\section*{First-order departure of the $d^0$ branching ratio from $2/3$}

\subsection*{Statement}

Let a closed-shell ion $2p^6 3d^0$ absorb an X-ray photon and go to $2p^5 3d^1$. For fixed Slater integrals $F^2,G^1>0$ and large $2p$ spin--orbit parameter $\zeta$, the branching ratio is
\begin{equation}
B=\frac{I(L_3)}{I(L_3)+I(L_2)}
=\frac23-\frac{4}{3\zeta}\left(\frac{8}{27}G^1-\frac{1}{15}F^2\right)+O(\zeta^{-2}).
\label{eq:main}
\end{equation}
Fixed one-electron terms acting on the $3d$ electron, such as a crystal field or $3d$ spin--orbit coupling, leave the first-order term unchanged. Without such terms, the limit $\zeta\to0$ gives $B\to0$ if $G^1>\frac{3}{10}F^2$: all intensity collects in $^1P_1$, which is then the highest $J=1$ level.

\subsection*{Conventions}

The radial functions are fixed, and other configurations are left out. The integrals are $F^k=F^k(2p,3d)$ and $G^k=G^k(2p,3d)$, in energy units. The orbital and spin angular momenta $\mathbf l,\mathbf s$ of the $2p$ hole are in units of $\hbar$, and its spin--orbit energy is $-\zeta\,\mathbf l\cdot\mathbf s$ with $\zeta>0$. Intensity means the squared electric-dipole matrix element, without the photon-energy factor. $L_3$ and $L_2$ denote the groups of levels that pass continuously, as $\zeta\to\infty$, into states with hole angular momentum $j=3/2$ and $j=1/2$. $P_3$ and $P_2=1-P_3$ project on these two values of $j$.

\subsection*{Problem 1. The statistical ratio}

Show that the normalised dipole-excited state $|s\rangle$ is $^1P_1$, and that its weight on $j=1/2$ is $1/3$.

\textbf{Solution.} The dipole operator is an orbital vector and does not act on spin. Applied to $^1S_0$ it gives $S=0$, $L=1$, and $2p^53d^1$ contains one $^1P$ term.

For $l=1$ the product $\mathbf l\cdot\mathbf s$ equals $1/2$ for $j=3/2$ and $-1$ for $j=1/2$. Therefore
\begin{equation}
P_2=\frac13-\frac23\,\mathbf l\cdot\mathbf s .
\label{eq:p2}
\end{equation}
The hole spin $\mathbf s$ turns a two-spin singlet into a triplet, so $\langle s|\mathbf l\cdot\mathbf s|s\rangle=0$ and $\langle s|P_2|s\rangle=1/3$. The remaining weight $2/3$ belongs to $j=3/2$. This is the zeroth-order term of \eqref{eq:main}.

\subsection*{Problem 2. The Coulomb energies}

Show that, apart from a common constant, the terms that contain a $J=1$ level have the energies
\begin{equation}
d_1=\frac43G^1-\frac15F^2,\qquad d_2=-\frac15F^2,\qquad d_3=\frac15F^2
\label{eq:d}
\end{equation}
for $^1P$, $^3P$ and $^3D$, in this order.

\textbf{Solution.} The closed shells give a spherical mean field, which shifts all terms equally. What remains is the direct attraction and the exchange interaction between electron and hole.

\emph{Direct part.} Let the hole have orbital projection $m$ and the electron $\mu$. The diagonal $F^2$ coefficient is $-c_{1m}c_{2\mu}$, where $c_{lm}=\int|Y_{lm}|^2P_2(\cos\theta)\,d\Omega$ and $P_2(\cos\theta)$ is here the Legendre polynomial. The integrals are
\begin{equation}
c_{10}=\frac25,\quad c_{1,\pm1}=-\frac15,\quad
c_{20}=\frac27,\quad c_{2,\pm1}=\frac17,\quad c_{2,\pm2}=-\frac27 .
\end{equation}
At fixed total projection $M$ the trace does not depend on the basis. With $e_L$ the coefficient of the term with orbital momentum $L$, the traces for $M=3,2,1$ give
\begin{align}
e_F&=-\frac{2}{35}, & e_F+e_D&=\frac17, & e_F+e_D+e_P&=-\frac{2}{35}.
\end{align}
Hence $e_D=1/5$ and $e_P=-1/5$, for both spins.

\emph{Exchange part.} Write an excitation with $M=0$ as amplitudes $a_m$ for $2p_m\to3d_m$, with $\sum_m|a_m|^2=1$. Exchange couples spin-up and spin-down excitations with equal strength. The spin factor is therefore $(1/\sqrt2+1/\sqrt2)^2=2$ for a singlet. For the triplet with spin projection zero the two amplitudes cancel, and rotation in spin space extends this to the whole triplet. The singlet energy is
\begin{equation}
2\sum_{k=1,3}G^k\Big|\sum_m a_m t^{(k)}_m\Big|^2,\qquad
t^{(k)}_m=\int Y_{2m}^*P_k(\cos\theta)Y_{1m}\,d\Omega .
\end{equation}
The dipole operator along $z$ creates $^1P$ with $a_m\propto t^{(1)}_m$, where $t^{(1)}_0=2/\sqrt{15}$ and $t^{(1)}_{\pm1}=1/\sqrt5$. Since $\sum_m (t^{(1)}_m)^2=2/3$, the $G^1$ coefficient is $4/3$. The $G^3$ coefficient vanishes because $\sum_m t^{(1)}_mt^{(3)}_m=0$. This proves \eqref{eq:d}.

\subsection*{Problem 3. The $J=1$ Hamiltonian}

Show that in the basis $(^1P_1,{}^3P_1,{}^3D_1)$, for one value of $M_J$ and up to a constant,
\begin{equation}
H=\frac{3\zeta}{2}\,uu^{T}+\mathrm{diag}(d_1,d_2,d_3),\qquad
u=\left(\frac1{\sqrt3},\frac1{\sqrt6},\frac1{\sqrt2}\right)^{T}.
\label{eq:H}
\end{equation}

\textbf{Solution.} Equation \eqref{eq:p2} gives $-\zeta\,\mathbf l\cdot\mathbf s=-\zeta/2+(3\zeta/2)P_2$. A hole with $j=1/2$ can form $J=1$ with a $3d_{3/2}$ electron, but not with $3d_{5/2}$. So within this space $P_2$ projects on a single vector $u$, and $u_i^2$ is the expectation value of $P_2$ in basis state $i$.

Problem 1 gives $u_1^2=1/3$. Within a triplet term the projection theorem replaces $\mathbf s$ by $\mathbf S/2$ and $\mathbf l$ by $g_L\mathbf L$, with
\begin{equation}
g_L=\frac{L(L+1)+2-6}{2L(L+1)},\qquad g_1=-\frac12,\quad g_2=\frac16 .
\end{equation}
The product $\mathbf L\cdot\mathbf S$ is $-1$ in $^3P_1$ and $-3$ in $^3D_1$. Thus $\langle\mathbf l\cdot\mathbf s\rangle$ is $1/4$ and $-1/4$, and \eqref{eq:p2} gives $u_2^2=1/6$ and $u_3^2=1/2$. The phases of the basis states can be chosen to make all components positive, which does not change the diagonal Coulomb matrix.

\subsection*{Problem 4. The first-order term}

Derive \eqref{eq:main}, and show that a one-electron operator $U$ acting on the $3d$ electron does not contribute in first order.

\textbf{Solution.} Let $V$ be the Coulomb interaction. In the whole configuration the Hamiltonian is $(3\zeta/2)P_2+V+U$ up to a constant. With $A=V+U$, the projector on the $L_2$ group is
\begin{equation}
P_2'=P_2+\frac{2}{3\zeta}\left(P_3AP_2+P_2AP_3\right)+O(\zeta^{-2}).
\label{eq:proj}
\end{equation}
To first order this is idempotent. It also commutes with the Hamiltonian, because
\begin{equation}
[P_2,\;P_3AP_2+P_2AP_3]=P_2AP_3-P_3AP_2=-[A,P_2].
\end{equation}

The operator $U$ acts on the electron and $P_2$ on the hole, so they commute and $P_3UP_2=UP_3P_2=0$. This leaves
\begin{equation}
\langle s|P_2'|s\rangle=\frac13+\frac{4}{3\zeta}K+O(\zeta^{-2}),\qquad
K=\langle s|P_3VP_2|s\rangle .
\end{equation}
$V$ and $P_2$ conserve $J$, so the three-level basis suffices for $K$. With $P_2=uu^T$ and $P_3=1-uu^T$,
\begin{equation}
K=u_1^2\Big(d_1-\sum_iu_i^2d_i\Big).
\end{equation}
In the sum the $F^2$ parts cancel, since $-\frac1{15}-\frac1{30}+\frac1{10}=0$, and $\sum_iu_i^2d_i=\frac49G^1$. Hence
\begin{equation}
K=\frac13\left(\frac43G^1-\frac15F^2-\frac49G^1\right)=\frac{8}{27}G^1-\frac1{15}F^2 .
\end{equation}
The weights on the two groups add up to one, so $B=1-\langle s|P_2'|s\rangle$, which is \eqref{eq:main}. The first-order term lowers $B$ if $G^1>\frac{9}{40}F^2$ and raises it if $G^1<\frac{9}{40}F^2$.

\subsection*{Problem 5. Arbitrary $\zeta$ and the limit $\zeta\to0$}

For $U=0$, find $B$ for any $\zeta>0$ and its limit for $\zeta\to0$.

\textbf{Solution.} The eigenvalue equation of \eqref{eq:H} for a vector $v$ with energy $E$ reads $(E-d_i)v_i=(3\zeta/2)u_i(u^Tv)$. The highest level therefore satisfies
\begin{equation}
\frac{3\zeta}{2}\sum_{i=1}^3\frac{u_i^2}{E-d_i}=1,\qquad E>\max_i d_i .
\label{eq:sec}
\end{equation}
Above the largest $d_i$ the left side falls steadily from infinity to zero, so there is one such root. As $\zeta\to\infty$ this root grows without bound and $v$ tends to $u$. It is thus the $L_2$ level, and since $v_i\propto u_i/(E-d_i)$,
\begin{equation}
B=1-\frac{u_1^2/(E-d_1)^2}{\sum_i u_i^2/(E-d_i)^2}.
\label{eq:B}
\end{equation}

At any fixed $E>\max_i d_i$ the left side of \eqref{eq:sec} vanishes as $\zeta\to0$, so the root descends to $\max_id_i$. If $G^1>\frac3{10}F^2$, the largest energy is $d_1$. The first term then dominates the sum in \eqref{eq:B}, the highest level becomes $^1P_1$, and $B\to0$. If $G^1<\frac3{10}F^2$, the highest level becomes $^3D_1$, which carries no dipole intensity from the ground state, and $B\to1$.

\subsection*{Problem 6. Ti$^{4+}$ in a titanium dioxide memory layer}

Treat titanium in a titanium dioxide layer as a model ion Ti$^{4+}$ with configuration $3d^0$. The assumed parameters are $\zeta=3.8$ eV, $F^2=5$ eV and $G^1=3.7$ eV. Find the first-order branching ratio, and compare it with the ratio to all orders in the spherical model.

\textbf{Solution.} The Coulomb term that mixes the two edges is
\begin{equation}
K=\frac8{27}G^1-\frac1{15}F^2=0.763\ \mathrm{eV}.
\end{equation}
It is positive, so intensity moves from $L_3$ to $L_2$. The first-order departure is $-4K/(3\zeta)=-0.268$, and
\begin{equation}
B_{\text{first order}}=0.399.
\end{equation}
By Problem 4 this value is the same for any crystal field acting on the $3d$ electron.

For $U=0$, equation \eqref{eq:sec} has its highest root at $E=7.89$ eV, on the energy scale of \eqref{eq:H}. Equation \eqref{eq:B} then gives
\begin{equation}
B=0.373,\qquad \frac{I(L_3)}{I(L_2)}=\frac{B}{1-B}=0.594 .
\end{equation}
The first-order value lies above this $B$ by 0.026. In the model $L_3$ is weaker than $L_2$, whereas the statistical ratio of the intensities is 2. The parameters also satisfy $G^1>\frac3{10}F^2$, so reducing $\zeta$ to zero at fixed $F^2$ and $G^1$, with $U=0$, would take $B$ to 0.

The comparison of the first-order ratio \eqref{eq:main} with the ratio \eqref{eq:B} to all orders is extended here to other values of $\zeta$, with $F^2=5$ eV, $G^1=3.7$ eV and $U=0$ held fixed. Both curves rise towards the statistical ratio as $\zeta$ grows, and the first-order curve lies slightly above the full one at the assumed $\zeta$. At smaller $\zeta$ the curves cross, and the first-order value then falls too steeply.

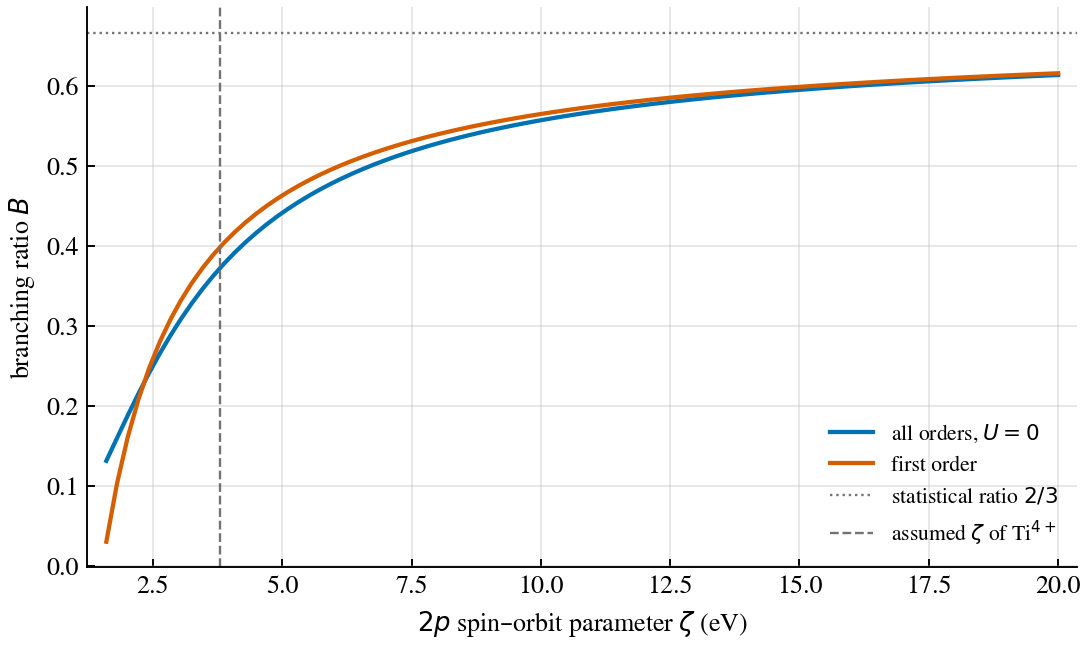

